Electron wind pushes atoms from cathode to anode in a model aluminium line, 40 µm long, with blocked ends and an initial tension of 200 MPa everywhere. Nasrin and Teodor have calculated its stress at 473 K with two fixed diffusivities D, leaving out voids and the delay that copper causes in real Al(Cu) lines. They disagree about how much metal finally crosses the middle.

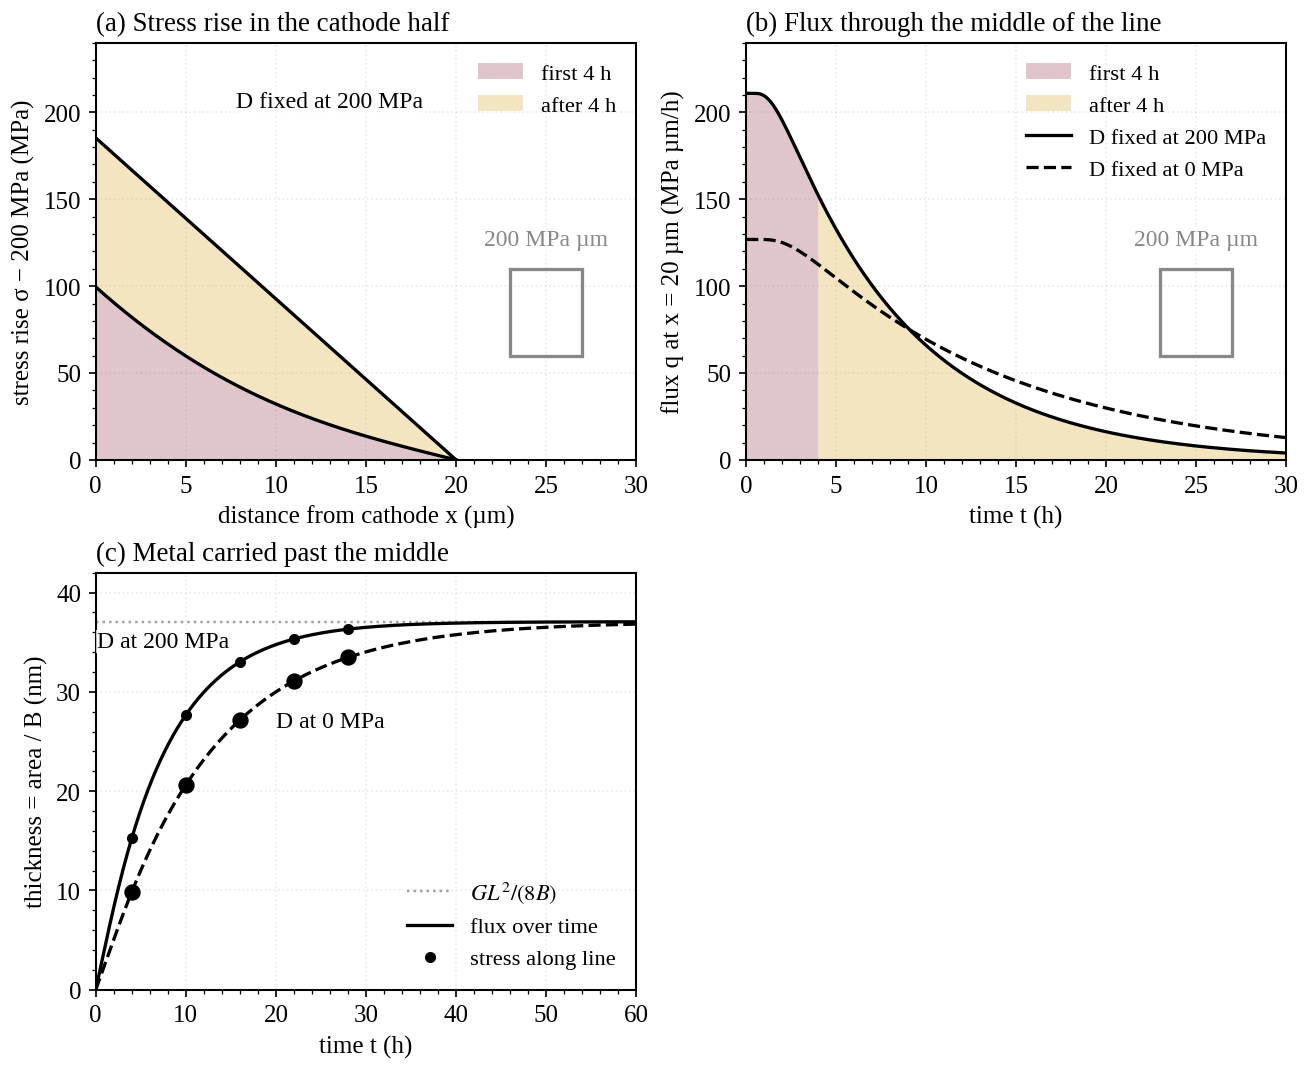

**Nasrin:** Less metal crosses with the smaller D. In (b) the dashed flux starts at about 60% of the solid one.

**Teodor:** I say the totals are equal. After the curves cross, the dashed one stays higher.

**Nasrin:** Higher, yes, but by enough? The plot stops at 30 h, with flux still running.

**Teodor:** Then take the total from (a), which has no time axis. Look at the straight upper line. Transport stops when the stress gradient balances the wind, and D has no say in that balance. Both cases end on this line.

**Nasrin:** That's stress. I asked about metal.

**Teodor:** Atoms can leave the cathode half only through the middle, and each loss raises the tension behind it. So the area under the stress rise counts the atoms that have crossed. The flux in (b) is scaled to count them in the same unit, MPa µm.

**Nasrin:** Then the two red areas must match. In (a) I read 100, 32 and 0 MPa at 0, 10 and 20 µm. Simpson's rule gives $\tfrac{20}{6}(100+4\cdot 32+0)=760$ MPa µm.

**Teodor:** Now (b), at 0, 2 and 4 h.

**Nasrin:** About 210, 195 and 150, so $\tfrac{4}{6}(210+4\cdot 195+150)=760$. A stress profile at one instant gives the flux summed over four hours!

**Teodor:** And the final triangle gives the sum over all time: $\tfrac12\cdot 20\cdot 185=1850$ MPa µm. Divide by the stiffness $B=50{,}000$ MPa to get a thickness of metal.

**Nasrin:** 0.037 µm. That's the dotted line in (c), and both curves are heading for it. Equal totals, then. D only sets how long we wait.